# Leakage-to-switching power ratio at the jointly optimum supply and threshold

A logic block must run at a fixed clock frequency, and its designer may choose both the supply voltage $V$ and the threshold voltage $V_T$. Lowering $V$ saves switching energy but slows the gates. Lowering $V_T$ restores the speed but raises leakage. The pair $(V,V_T)$ that minimises total power fixes the ratio of leakage to switching power, and this ratio follows from the two voltages, the delay exponent and the subthreshold slope.

## Premises and conventions

Total power is the sum of two terms, $P=P_{sw}+P_{leak}$.

**Switching power.** Charging a capacitance $C$ to $V$ draws the energy $CV^2$ from the supply. Let $C$ be the total node capacitance, $f$ the clock frequency and $\alpha$ the capacitance-weighted mean number of charging transitions per node and clock cycle. Then

$$P_{sw}=\alpha C f V^2 .$$

The quantities $\alpha$, $C$ and $f$ do not depend on $V$ or $V_T$.

**Leakage power.** The block leaks a current that is exponential in the threshold:

$$P_{leak}=V I_0\,e^{-V_T/s},\qquad s=\frac{nkT}{q}.$$

Here $n$ is the subthreshold slope factor, $T$ the temperature and $q$ the elementary charge. The voltage $s$ is the change of $V_T$ that alters leakage by a factor $e$. The prefactor $I_0$ and the temperature are constant.

**Delay.** The critical path has the delay

$$t_d=\frac{K V}{(V-V_T)^A},\qquad A>1,$$

with constant $K$ and $A$. It must not exceed a time $t_c$, which is a fixed fraction of the clock period. The design range is $0\le V_T<V$.

## Step 1: the delay limit is met with equality

At fixed $V$,

$$\frac{\partial t_d}{\partial V_T}=\frac{A K V}{(V-V_T)^{A+1}}>0,\qquad
\frac{\partial P}{\partial V_T}=-\frac{P_{leak}}{s}<0 .$$

If $t_d$ were below $t_c$, the threshold could be raised a little, which would reduce the power without breaking the delay limit. Hence $t_d=t_c$ at the optimum. Solving this equality for the overdrive $u=V-V_T$ gives

$$u=\chi V^{1/A},\qquad \chi=\left(\frac{K}{t_c}\right)^{1/A},$$

where $\chi$ is constant because the frequency is fixed. The threshold is now a function of the supply:

$$V_T(V)=V-\chi V^{1/A}.$$

The problem has one free variable left.

## Step 2: how the threshold follows the supply

Differentiation gives

$$\frac{dV_T}{dV}=1-\frac{\chi}{A}V^{1/A-1}.$$

Since $\chi V^{1/A}=V-V_T$, the constant $\chi$ can be eliminated:

$$\frac{dV_T}{dV}=1-\frac{V-V_T}{AV}.$$

In the design range $(V-V_T)/V\le 1<A$, so this derivative is positive. A higher supply permits a higher threshold at the same speed.

## Step 3: the slopes of the two powers

Define the dimensionless quantity

$$X=\frac{V}{s}\frac{dV_T}{dV}=\frac{V}{s}\left(1-\frac{V-V_T}{AV}\right)=\frac{(A-1)V+V_T}{As}.$$

Along the constant-delay curve, the logarithmic slopes are

$$\frac{d\ln P_{sw}}{d\ln V}=2,\qquad
\frac{d\ln P_{leak}}{d\ln V}=1-\frac{V}{s}\frac{dV_T}{dV}=1-X .$$

In the second slope, the 1 comes from the factor $V$ in the leakage power, and $-X$ comes from the rise of the threshold in the exponent.

## Step 4: the stationary point

Multiplying each power by its logarithmic slope and adding gives

$$V\frac{dP}{dV}=2P_{sw}+(1-X)P_{leak}.$$

At a minimum inside the design range the left side is zero, so

$$2P_{sw}=(X-1)P_{leak}.$$

Both powers are positive, which requires $X>1$. Division by $(X-1)P_{sw}$ yields the result:

$$\boxed{\frac{P_{leak}}{P_{sw}}=\frac{2}{X-1}=\frac{2}{\dfrac{V}{s}\left(1-\dfrac{V-V_T}{AV}\right)-1}}$$

The constants $\alpha$, $C$, $f$, $I_0$ and $K$ do not appear explicitly. They act through the optimum values of $V$ and $V_T$. The leakage share of total power follows by adding the two parts:

$$\frac{P_{leak}}{P}=\frac{2}{X+1}.$$

## Step 5: when the stationary point is a minimum

Write $r=P_{leak}/P_{sw}$ for the ratio at any point of the constant-delay curve, and let $G=r(X-1)$. Step 4 then reads

$$\frac{dP}{dV}=\frac{P_{sw}}{V}\,(2-G).$$

Power falls with $V$ where $G>2$ and rises where $G<2$. A minimum therefore needs $G$ to pass downwards through 2.

From the slopes in Step 3, $d\ln r/d\ln V=-(1+X)$. From $X=(V-u/A)/s$ and $V\,du/dV=u/A$,

$$V\frac{dX}{dV}=\frac{V-u/A^2}{s}.$$

The product rule gives

$$V\frac{dG}{dV}=-rQ,\qquad Q=X^2-1-\frac{V-u/A^2}{s}.$$

Thus a stationary point with $Q>0$ is a strict local minimum. Differentiating $dP/dV$ once more at that point, where $G=2$, gives the curvature

$$\frac{d^2P}{dV^2}=\frac{P_{leak}\,Q}{V^2}.$$

**There is no second interior minimum.** Where $X\le1$, $G\le0$ and no stationary point exists. Where $X>1$, put $w=u/V$, which obeys $0<w\le1$. Then

$$s\frac{dQ}{dV}=2X\left(1-\frac{w}{A^2}\right)-1+\frac{w}{A^3}
>1-w\,\frac{2A-1}{A^3}.$$

The right side is positive, because $w\le1$ and

$$A^3-2A+1=(A-1)(A^2+A-1)>0\quad\text{for }A>1 .$$

So $Q$ increases with $V$ throughout this region. The region itself is a single interval extending to high $V$, since $dX/dV>0$. As $V$ increases there, $G$ can rise first, while $Q<0$, and then falls, once $Q>0$. It can pass downwards through 2 at most once. A stationary point with $Q>0$ is therefore the single interior minimum.

**The edge of the range.** The remaining competitor is the point $V_T=0$. There $V=\chi V^{1/A}$, so the supply is

$$V_0=\chi^{A/(A-1)} .$$

Below $V_0$ the delay limit cannot be met with $V_T\ge0$. The interior minimum is the optimum of the whole design range if its power is lower than the power at $V_0$.

## Step 6: what high activity does

Let $\alpha$ rise slightly while $f$, $C$, $I_0$ and $\chi$ stay fixed. At each $V$ the ratio $r$ is proportional to $1/\alpha$, and $X$ is unchanged, so $G$ decreases. At the former optimum $G$ is now below 2. Since $G$ falls with $V$ there, the new point with $G=2$ lies at a lower supply.

Both $V_T$ and $X$ increase with $V$ along the curve, so both are lower at the new optimum. The optimum ratio $2/(X-1)$ is then larger. Greater activity thus leads to a lower supply, a lower threshold and a larger leakage share.

## Numerical illustration: a model multiplier

Take a model multiplier whose jointly optimum voltages are given as $V=$ 0.6 V and $V_T=$ 0.18 V. The assumed model parameters are a temperature of 300 K, a slope factor $n=$ 1.4 and a delay exponent $A=$ 1.5.

1. The slope voltage is $s=nkT/q=$ 36.2 mV.
2. The threshold follows the supply with $dV_T/dV=$ 0.533.
3. The product with $V/s=$ 16.6 is $X=$ 8.84.
4. The power ratio is

$$\frac{P_{leak}}{P_{sw}}=\frac{2}{X-1},$$

which equals 0.255. Leakage takes 20.3 percent of the total power.

The minimum conditions can be checked with the same values. The curvature quantity is $Q=$ 65.8, which is positive, so the given point is the single interior minimum. The ratio also fixes the one remaining constant of the model,

$$\frac{I_0}{\alpha C f}=V\,\frac{P_{leak}}{P_{sw}}\,e^{V_T/s},$$

at 22.1 V. With this constant, the edge point $V_T=0$ lies at $V_0=$ 0.206 V and consumes 10.2 times the power of the interior minimum. The given voltages are therefore the optimum of the whole design range, and the model multiplier runs there with a leakage-to-switching power ratio of 0.255.

Switching power is compared with leakage power, and both with their sum, as the supply varies along the constant-delay curve of the model multiplier. The temperature of 300 K, $n=$ 1.4, $A=$ 1.5 and $I_0/(\alpha C f)=$ 22.1 V are held fixed, and all powers are divided by the minimum total power. The minimum at 0.6 V lies above the supply at which the two powers are equal, because leakage falls more steeply with $V$ than switching power rises.

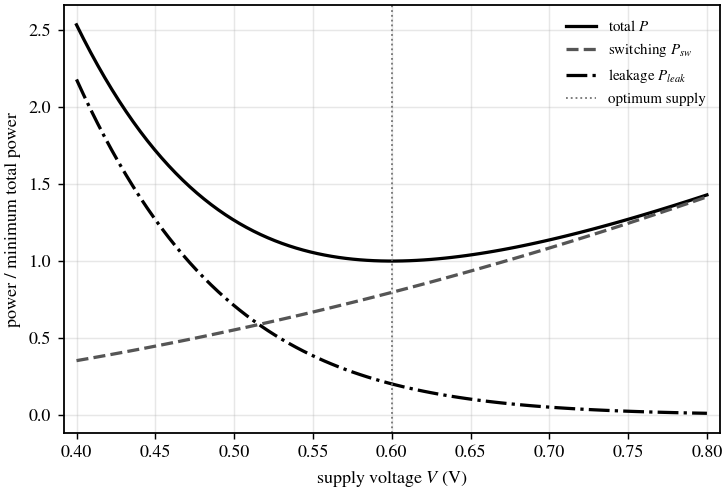

